# B05 effective normalisation and opposite-spin nondynamic correlation

## Conventions and result

Hartree atomic units are used, with fixed nuclei and a nonrelativistic Hamiltonian. The reference state is one determinant of real orbitals $\psi_{i\sigma}$, with spin $\sigma=\alpha,\beta$. Its density matrix, spin density and exchange hole are

$$\gamma_\sigma(\mathbf r,\mathbf r')=\sum_i\psi_{i\sigma}(\mathbf r)\psi_{i\sigma}(\mathbf r'),\qquad \rho_\sigma=\gamma_\sigma(\mathbf r,\mathbf r),\qquad h_\sigma(\mathbf r,\mathbf r')=-\frac{\gamma_\sigma(\mathbf r,\mathbf r')^2}{\rho_\sigma(\mathbf r)}.$$

Orthonormality gives $\int h_\sigma\,d^3r'=-1$. The hole potential, which is negative, and the exchange energy are

$$U_\sigma(\mathbf r)=\int\frac{h_\sigma(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_x=\frac12\sum_\sigma\int\rho_\sigma U_\sigma\,d^3r .$$

The Hartree energy $J$ is the classical self-repulsion of $\rho_\alpha+\rho_\beta$. The spin index is dropped where one spin is meant. The reference point $\mathbf r$ lies off the nuclei and has $\rho>0$.

The average of a smooth function over a sphere of radius $s$ is its central value plus $s^2/6$ times its Laplacian, up to $O(s^4)$. At $\mathbf r'=\mathbf r$, $\nabla'\gamma=\tfrac12\nabla\rho$ and $\nabla'^2\gamma=\tfrac12\nabla^2\rho-\tau$, where $\tau=\sum_i|\nabla\psi_i|^2$ carries no factor $\tfrac12$. The hole averaged about $\mathbf r$ is therefore

$$\bar h(s)=-\rho-Qs^2+O(s^4),\qquad Q=\frac16\left[\nabla^2\rho-2\tau+\frac{|\nabla\rho|^2}{2\rho}\right].\tag{1}$$

For a spin with one occupied orbital, $h=-\rho(\mathbf r')$ and $Q=\nabla^2\rho/6$.

The Becke–Roussel (BR) model hole is $-m$, with

$$m(t)=\frac{Na^3}{8\pi}e^{-at},\qquad \int m\,d^3t=N .$$

Here $t$ is the distance from a centre that lies a distance $b$ from the reference point, $a$ and $b$ are positive, and $x=ab$. The three parameters $N,a,b$ are fixed at each point by requiring the model to reproduce $\rho$, $Q$ and $U$. The fitted $N$ is the **effective normalisation**.

**The fit.** It has one solution:

$$g(x)\equiv\frac{(x-2)\left(e^x-1-x/2\right)}{x^2}=-\frac{3QU}{4\pi\rho^2},\tag{2}$$

$$a^2=-\frac{8\pi\rho}{U}\,\frac{e^x-1-x/2}{x},\qquad N=\frac{8\pi\rho\,e^x}{a^3}.\tag{3}$$

**The energy.** For $0<N_\sigma\le1$, the opposite-spin nondynamic correlation energy of the B05 model is

$$E_{nd}=\frac12\int f\,(\rho_\alpha U_\beta+\rho_\beta U_\alpha)\,d^3r,\qquad f=\min\left(\frac{1-N_\alpha}{N_\beta},\frac{1-N_\beta}{N_\alpha},1\right).\tag{4}$$

**The dissociation limit.** Spin-restricted H₂ at infinite separation has $N_\sigma=\tfrac12$, $f=1$ and $E_{nd}=-\tfrac5{16}$. The sum $E_x+E_{nd}$ equals the exact exchange-correlation energy $E_{xc}=-\tfrac58$.

For the hydrogen atom write $\phi=e^{-r}/\sqrt\pi$ and $n=\phi^2$, with $r$ the distance from the nucleus. Its energy is $-\tfrac12$. The Coulomb potential of $n$ is $v>0$, and $K=\int nv\,d^3r$. The nuclei of a molecule are A and B, a distance $R$ apart.

## Route 1: real-space averaging and hole sum rules

### Value and curvature

On a sphere of radius $s$ about the reference point, $t^2=b^2+s^2-2bs\cos\theta$. Changing the variable from $\cos\theta$ to $t$ gives

$$\bar m(s)=\frac1{2bs}\int_{|b-s|}^{b+s}m(t)\,t\,dt .$$

For $s<b$ the integral is

$$\bar m(s)=\frac{Na\,e^{-x}}{8\pi bs}\left[(1+x)\sinh as-as\cosh as\right].$$

The bracket expands as $x\,as+(x-2)(as)^3/6+O(s^5)$. Matching $\bar m$ to $\rho+Qs^2$, as (1) requires, gives

$$\rho=\frac{Na^3}{8\pi}e^{-x},\qquad Q=\rho\,a^2\,\frac{x-2}{6x}.\tag{5}$$

### Potential

By Newton's shell theorem, shells of $m$ with $t<b$ act as point charges at the centre. A shell with $t>b$ contributes its charge divided by $t$. Hence

$$-U=\frac1b\int_0^b4\pi t^2m\,dt+\int_b^\infty4\pi t\,m\,dt=\frac Nb\left[1-e^{-x}\left(1+x+\frac{x^2}2\right)\right]+\frac{Na}2(1+x)e^{-x}.$$

With $a=x/b$ the terms in $x^2$ cancel:

$$U=-\frac Nb\left[1-\left(1+\frac x2\right)e^{-x}\right].\tag{6}$$

### Elimination

The first of (5) gives $N=8\pi\rho e^x/a^3$. Insert this and $b=x/a$ into (6):

$$U=-\frac{8\pi\rho}{a^2}\,\frac{e^x-1-x/2}{x}.$$

These two relations are (3). Multiplying the last one by the second of (5) removes $a$:

$$QU=-\frac{4\pi\rho^2}{3}\,\frac{(x-2)(e^x-1-x/2)}{x^2}.$$

This is (2).

The exponential series gives

$$g(x)=-\frac1x-\frac12+\sum_{j\ge3}\frac{j-2}{j!}\,x^{j-2}.$$

Every nonconstant term increases with $x$, so $g$ rises strictly from $-\infty$ to $+\infty$ on $x>0$. Equation (2) thus has one positive root for any value of its right side. Since $U<0$ and $e^x-1-x/2>0$, (3) gives $a^2>0$ and $N>0$. This includes $Q=0$, where $x=2$.

### The factor $f$

Read $N_\sigma$ as the part of the exchange hole that lies near the reference point. The deficit $1-N_\sigma$ is to be filled with a hole in the opposite spin.

Premise: this added hole has the shape of the opposite spin's exchange hole at the same reference point. An $\alpha$ electron acquires $f_\alpha(\mathbf r)h_\beta(\mathbf r,\mathbf r')$, and a $\beta$ electron acquires $f_\beta(\mathbf r)h_\alpha(\mathbf r,\mathbf r')$. The opposite-spin pair density seen from the $\alpha$ electron becomes

$$P_{\alpha\beta}(\mathbf r,\mathbf r')=\rho_\alpha(\mathbf r)\left[\rho_\beta(\mathbf r')+f_\alpha(\mathbf r)\,h_\beta(\mathbf r,\mathbf r')\right].$$

At coincidence $h_\beta=-\rho_\beta$, so $P_{\alpha\beta}(\mathbf r,\mathbf r)=(1-f_\alpha)\rho_\alpha\rho_\beta$. Three conditions are imposed.

1. The pair density at coincidence is the same whichever electron is taken as reference. Hence $f_\alpha=f_\beta=f$.
2. It is not negative. Hence $f\le1$.
3. The nearby hole of either electron holds at most one electron:

$$N_\alpha+fN_\beta\le1,\qquad N_\beta+fN_\alpha\le1.\tag{7}$$

The added holes have the potentials $fU_\beta$ and $fU_\alpha$. Weighting each with the density of its reference electron, with a factor $\tfrac12$ against double counting of pairs, gives the integral in (4). Its integrand decreases as $f$ grows, because $U_\sigma<0$. The lowest energy therefore belongs to the largest $f$ that meets the three upper bounds, which is the minimum in (4).

### H₂ at infinite separation

Both spins occupy $\psi=(\phi_A+\phi_B)/\sqrt2$, and the overlap vanishes as $R\to\infty$. The hole is $-(n_A+n_B)/2$ for every reference point. Near A, the half on B has a potential of order $1/R$, which vanishes in the limit.

Equation (6) with $N=1$, $a=2$, $b=r$ gives $v=[1-(1+r)e^{-2r}]/r$. With $\nabla^2n=4n(r-1)/r$, the data of the fit near A are

$$\rho=\frac n2,\qquad Q=\frac{n\,(r-1)}{3r},\qquad U=-\frac v2 .\tag{8}$$

The right side of (2) is then

$$\frac{(r-1)\,v}{2\pi r\,n}=\frac{(r-1)(e^{2r}-1-r)}{2r^2}=g(2r).$$

So $x=2r$, and (3) gives $a=2$ and $N=\tfrac12$ at every point. All three arguments of the minimum in (4) equal 1, so $f=1$.

The Coulomb integral is

$$K=4\int_0^\infty r\,e^{-2r}\left[1-(1+r)e^{-2r}\right]dr=1-\frac14-\frac18=\frac58 .$$

On each atom, $\int\rho_\sigma U_{\sigma'}\,d^3r=-K/4$ for any pair of spins. Two atoms and two spin terms give

$$E_x=-\frac K2=-\frac5{16},\qquad E_{nd}=-\frac K2=-\frac5{16}.$$

The energy of two separate hydrogen atoms is $-1$. The kinetic and nuclear-attraction energy of the determinant is also $-1$, and the Coulomb terms between the atoms vanish. The exact $E_{xc}$ must therefore cancel $J=2\cdot K/2$. Hence $E_{xc}=-\tfrac58=E_x+E_{nd}$.

## Route 2: Fourier transforms and occupation statistics

### The three data as inverse transforms

The Fourier transform of $m$ about its own centre is

$$\tilde m(k)=\frac{4\pi}k\int_0^\infty t\,m(t)\sin kt\,dt=\frac{Na^4}{(k^2+a^2)^2}.$$

A radial function $F(k)$ has, at distance $b$, the inverse transform

$$\frac1{2\pi^2b}\int_0^\infty kF(k)\sin kb\,dk .$$

The Laplacian multiplies a transform by $-k^2$, and the Coulomb potential multiplies it by $4\pi/k^2$. By (1), $6Q$ is the Laplacian of $m$ at the reference point. Thus $\rho$, $6Q$ and $-U$ are the inverse transforms of $\tilde m$, $-k^2\tilde m$ and $4\pi\tilde m/k^2$, each taken at distance $b$.

Let $Y_0$, $Y_1$, $Y_2$ be the inverse transforms of $1/k^2$, $1/(k^2+a^2)$ and $1/(k^2+a^2)^2$. For $Y_1$, extend the even integrand to the whole real axis and write $\sin kb$ as the imaginary part of $e^{ikb}$. Jordan's lemma allows the contour to be closed in the upper half plane, where $ke^{ikb}/(k^2+a^2)$ has the residue $e^{-x}/2$ at $k=ia$. The limit $a\to0$ then gives $Y_0$, and $-(2a)^{-1}\partial_a$ applied to $Y_1$ gives $Y_2$:

$$Y_0=\frac1{4\pi b},\qquad Y_1=\frac{e^{-x}}{4\pi b},\qquad Y_2=\frac{e^{-x}}{8\pi a}.$$

The partial fractions needed are

$$\frac{-k^2}{(k^2+a^2)^2}=\frac{a^2}{(k^2+a^2)^2}-\frac1{k^2+a^2},$$

$$\frac{a^4}{k^2(k^2+a^2)^2}=\frac1{k^2}-\frac1{k^2+a^2}-\frac{a^2}{(k^2+a^2)^2}.$$

They give

$$\rho=Na^4Y_2,\qquad 6Q=Na^4(a^2Y_2-Y_1),\qquad U=-4\pi N(Y_0-Y_1-a^2Y_2).$$

Divide the last two by the first, using $Y_1/Y_2=2a^2/x$ and $Y_0/Y_2=2a^2e^x/x$:

$$\frac Q\rho=\frac{a^2}6\,\frac{x-2}x,\qquad \frac U\rho=-\frac{8\pi}{a^2}\,\frac{e^x-1-x/2}x .$$

Both ratios are free of $N$, and their product is also free of $a$. The product is (2). The second ratio and $\rho=Na^4Y_2$ are (3).

For uniqueness, differentiate:

$$x^3g'(x)=(x^2-3x+4)\,e^x-4 .$$

The right side vanishes at $x=0$ and has the derivative $(x^2-x+1)e^x>0$. So $g'>0$ for $x>0$. Since $g\to-\infty$ as $x\to0$ and $g\to+\infty$ as $x\to\infty$, the root exists and is unique.

### $N$ as an occupation probability

Let the system consist of infinitely distant sites, each carrying one orbital $\phi$. On a given site every orbital of the determinant is a multiple of $\phi$, so

$$\gamma_\sigma(\mathbf r,\mathbf r')=p_\sigma\,\phi(\mathbf r)\phi(\mathbf r').$$

Here $p_\sigma$ is the mean of the site occupation number $\hat n_\sigma$, which takes the values 0 and 1. Take $p_\sigma>0$ for both spins.

For a reference point on the site, the part of the hole on that site is $-p_\sigma n(\mathbf r')$. The remainder, of norm $1-p_\sigma$, lies on other sites and has no potential here. Thus

$$\rho_\sigma=p_\sigma n,\qquad U_\sigma=-p_\sigma v .$$

The transform of $p_\sigma n$ is $16p_\sigma/(k^2+4)^2$, which is $\tilde m$ with $N=p_\sigma$ and $a=2$. This BR hole, with $b=r$, reproduces all three data. By uniqueness the fit returns

$$N_\sigma=p_\sigma .\tag{9}$$

### Energy from the double occupancy

Consider a correlated state in the same site orbitals with the same $p_\sigma$. It has the density of the determinant. With no hopping between sites it also has the same one-body energy.

Two electrons of equal spin cannot share $\phi$. The repulsion on the site is therefore $Kd$, where $d=\langle\hat n_\alpha\hat n_\beta\rangle$ is the probability of double occupancy. In the determinant the two spins are independent and $d=p_\alpha p_\beta$. Define $f$ as the fraction of this value that correlation removes:

$$d=(1-f)\,p_\alpha p_\beta .$$

The correlation energy of the site is

$$K(d-p_\alpha p_\beta)=-f\,p_\alpha p_\beta K=\frac12\int f\,(\rho_\alpha U_\beta+\rho_\beta U_\alpha)\,d^3r ,\tag{10}$$

since each of the two products integrates to $-p_\alpha p_\beta K$. Summing over sites gives the integral in (4).

### Bounds on $f$

A probability is not negative, so $d\ge0$ and $f\le1$.

Let $\hat n=\hat n_\alpha+\hat n_\beta$. From $\hat n_\alpha^2=\hat n_\alpha$,

$$\operatorname{Cov}(\hat n_\alpha,\hat n)=p_\alpha(1-p_\alpha)+d-p_\alpha p_\beta=p_\alpha\,(1-p_\alpha-fp_\beta),$$

and likewise with the spins exchanged. Divided by $p_\alpha$, this covariance is the change in the expected site population on learning that an $\alpha$ electron is present.

Premise: finding an electron of either spin on the site does not lower the expected population. Both covariances are then nonnegative, so

$$f\le\frac{1-p_\alpha}{p_\beta},\qquad f\le\frac{1-p_\beta}{p_\alpha}.$$

Minimising the repulsion $Kd$ under the three bounds selects the smallest of them. With (9), this is the $f$ of (4).

### H₂ at infinite separation

Parseval's theorem and the substitution $k=2\tan\theta$ give

$$K=\frac2\pi\int_0^\infty\left[\frac{16}{(k^2+4)^2}\right]^2dk=\frac4\pi\int_0^{\pi/2}\cos^6\theta\,d\theta=\frac58 .$$

The restricted determinant has $p_\alpha=p_\beta=\tfrac12$ on both sites. Hence $N_\sigma=\tfrac12$ and $f=1$, and (10) gives $E_{nd}=-2\cdot K/4=-\tfrac5{16}$. Each site and spin contributes $-p_\sigma^2K/2$ to exchange, so $E_x=-\tfrac5{16}$.

The singlet ground state in this limit has one electron on each atom. It has the same $p_\sigma$, and $d=0$, which is the value that $f=1$ assigns. Its electron repulsion vanishes and its one-body energy is that of the determinant. Therefore $E_{xc}=0-J=-K=-\tfrac58$, equal to $E_x+E_{nd}$.

## Stretched H₂⁺: no partner spin

### Infinite separation

Place one $\alpha$ electron in $\psi=(\phi_A+\phi_B)/\sqrt2$. The $\alpha$ data are again (8), so $N_\alpha=\tfrac12$.

For the empty spin, $\rho_\beta=0$ and (2) is undefined. Set $h_\beta=0$, $U_\beta=0$ and $N_\beta=0$ by convention.

In Route 1 the first inequality of (7) now holds for any $f$, so $(1-N_\alpha)/N_\beta$ is read as $+\infty$. The other bounds are 2 and 1, giving $f=1$. Both products $\rho_\alpha U_\beta$ and $\rho_\beta U_\alpha$ vanish, so $E_{nd}=0$ and the deficit of the $\alpha$ hole stays unfilled.

Route 2 reaches the same value as a limit. For $p_\alpha=\tfrac12$ and $0<p_\beta\le\tfrac12$, $f=1$. The site energy (10) is $-Kp_\beta/2$, which tends to zero with $p_\beta$.

One electron has no electron repulsion, so the exact $E_{xc}$ is $-J$ at every $R$. Its hole is $-\rho_\alpha(\mathbf r')$, which gives $E_x=-J$. Thus $E_{nd}=0$ is the required value. At infinite separation, with energies in hartree:

| System | $N_\alpha$ | $N_\beta$ | $J$ | $E_x$ | $E_{nd}$ | $E_{xc}$ |
|---|---|---|---|---|---|---|
| H₂ | $1/2$ | $1/2$ | $5/8$ | $-5/16$ | $-5/16$ | $-5/8$ |
| H₂⁺ | $1/2$ | $0$ | $5/32$ | $-5/32$ | $0$ | $-5/32$ |

Each occupied spin has the same $\rho$, $Q$ and $U$ in the two systems. A functional $\sum_\sigma\int e(\rho_\sigma,Q_\sigma,U_\sigma)\,d^3r$, with $e=0$ for an empty spin, therefore gives H₂ twice the value it gives H₂⁺. The ratio of the $E_{xc}$ in the table is 4. A functional of these data must couple the spins to reproduce both limits, as (4) does.

### Filling the deficit with the same spin

Let the electron have weights $p$ and $1-p$ on the two atoms, with $0<p<1$. By (9) these weights are the effective normalisations, and

$$J=-E_x=\frac K2\left[p^2+(1-p)^2\right].$$

With $E_{nd}=0$ the total energy is $-\tfrac12$ for every $p$.

Suppose instead that the hole on each atom is divided by its $N$ to restore unit norm. Then $U=-v$ on both atoms, the hole energy is $-K/2$, and the total energy becomes

$$E'=-\frac12-K\,p\,(1-p).$$

At $p=\tfrac12$ this lies $\tfrac5{32}$ hartree, or 4.25 eV, below the energy of a hydrogen atom and a distant proton.

### Finite separation

Assume the model density $\rho_\alpha=(n_A+n_B)/2$, with the orbital $\sqrt{\rho_\alpha}$. At distances $r_A$ and $r_B$ from the nuclei,

$$Q=\frac13\left[n_A\frac{r_A-1}{r_A}+n_B\frac{r_B-1}{r_B}\right],\qquad U=-\frac{v(r_A)+v(r_B)}2 .$$

Take the reference point on the axis, outside the bond, at $r_A=$ 1 bohr, so that $r_B=R+r_A$. Equations (2) and (3) give for this model:

| $R$ (bohr) | $U$ (hartree) | $x$ | $a$ (1/bohr) | $N_\alpha$ |
|---|---|---|---|---|
| 4 | −0.465 | 2.0007 | 1.77 | 0.719 |
| 10 | −0.410 | 2.0000 | 1.89 | 0.596 |
| 30 | −0.381 | 2.0000 | 1.96 | 0.534 |
| 100 | −0.370 | 2.0000 | 1.99 | 0.510 |

At this point the term of A in $Q$ vanishes. Dropping terms that carry the factor $e^{-2R}$ leaves $Q=0$, $x=2$ and $v(r_B)=1/(R+1)$. At fixed $\rho$ and $x$, (3) gives $N\propto|U|^{3/2}$, so

$$N_\alpha\simeq\frac12\left[1+\frac1{(R+1)\,v(1)}\right]^{3/2}.$$

The excess over $\tfrac12$ decays as $1/R$ and comes from the potential of the distant half of the hole. In every row $\tfrac12<N_\alpha<1$, and the integrand of (4) vanishes because $\rho_\beta=U_\beta=0$.

The effective normalisation $N_\alpha$ of this H₂⁺ model is plotted against $R$ at the fixed reference point $r_A=$ 1 bohr, together with the large-$R$ formula above. The formula overestimates the fit at the shortest distances, but the two curves nearly coincide from $R=$ 4 bohr on. Both approach $\tfrac12$ slowly, and at $R=$ 100 bohr the fit still gives $N_\alpha=$ 0.510.

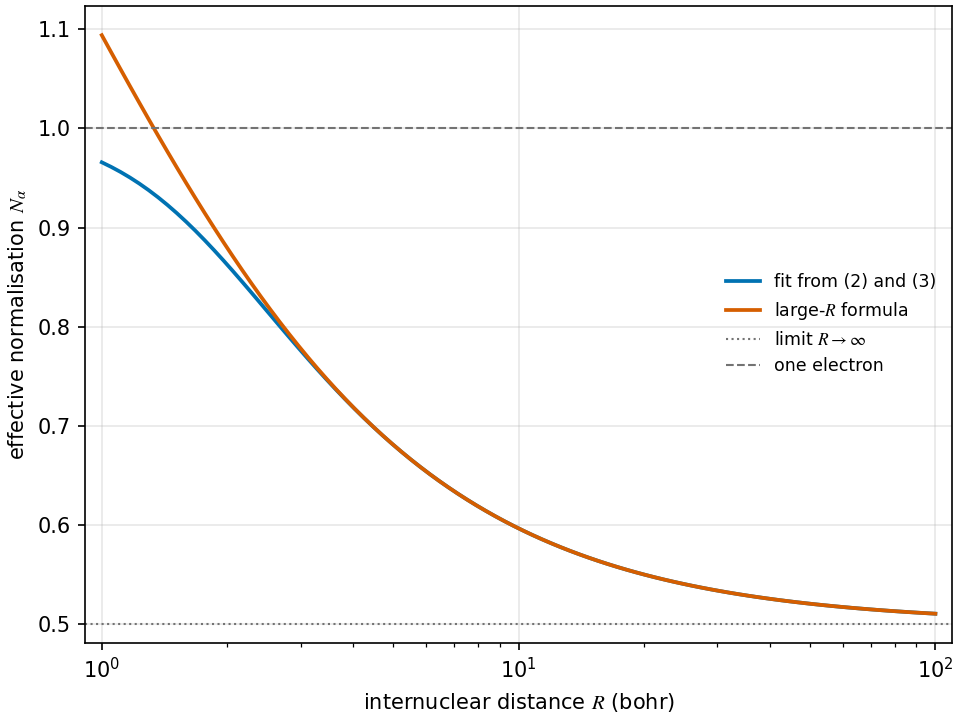

## What each route assumes

**Both routes.**

- The reference is one determinant of real orbitals, and $\rho$, $Q$, $U$ are taken from its exchange hole.
- The model hole is one displaced exponential. Given this shape, (2) and (3) follow with no further approximation.
- Equation (4) requires $N_\sigma\le1$. The fit does not impose this: at $Q=0$ and fixed $\rho$, $N$ grows as $|U|^{3/2}$. A value $N_\sigma>1$ would make $f$ negative.
- The factor $f$ takes the largest value that its bounds allow.
- The values $\tfrac12$, $-\tfrac5{16}$ and $-\tfrac58$ for H₂ use a spin-restricted determinant and the limit $R\to\infty$.

**Route 1.**

- The fitted $N_\sigma$ is interpreted as the nearby hole charge, and the bound of one electron in (7) is imposed on it.
- The shape $fh_{\sigma'}$ of the added hole, with $\sigma'$ the opposite spin, is postulated. Symmetry and positivity of the pair density are imposed at coincidence.
- The added hole integrates to $-f$, whereas a fixed number of opposite-spin electrons requires zero. The compensating charge is taken to be too distant to contribute to the potential.
- The Coulomb energy of the added hole is taken as the whole of $E_{nd}$, with no separate kinetic term.
- No division into sites is used, so (4) is defined point by point at any geometry where $0<N_\sigma\le1$.

**Route 2.**

- The sites are infinitely distant and carry one 1s orbital each. Under this premise $N_\sigma=p_\sigma$, the form of the energy (10) and the absence of a kinetic term are derived.
- The condition $\operatorname{Cov}(\hat n_\sigma,\hat n)\ge0$ is postulated. By (9) it is equivalent to (7).
- Use of (4) at finite separation needs the further premise that the site formula holds locally, with $N_\sigma(\mathbf r)$ in place of $p_\sigma$.
- Positivity is imposed on $d$ but not on the probability of an empty site, $P_0=1-p_\alpha-p_\beta+d$.

The last point fixes the range in which $f$ describes a probability distribution. For $p_\alpha+p_\beta\le1$, (4) gives $f=1$ and $d=0$, so $P_0\ge0$. For $p_\alpha+p_\beta>1$ with $p_\alpha\ge p_\beta$, it gives $f=(1-p_\alpha)/p_\beta$ and

$$P_0=(1-p_\alpha)(1-p_\alpha-p_\beta),$$

which is negative unless $p_\alpha=1$. For example, $p_\alpha=p_\beta=\tfrac34$ gives $f=\tfrac13$ and $P_0=-\tfrac18$. Dissociated H₂ has $p_\alpha+p_\beta=1$ and dissociated H₂⁺ has $p_\alpha+p_\beta=\tfrac12$, so both lie in the range where all occupation probabilities are nonnegative.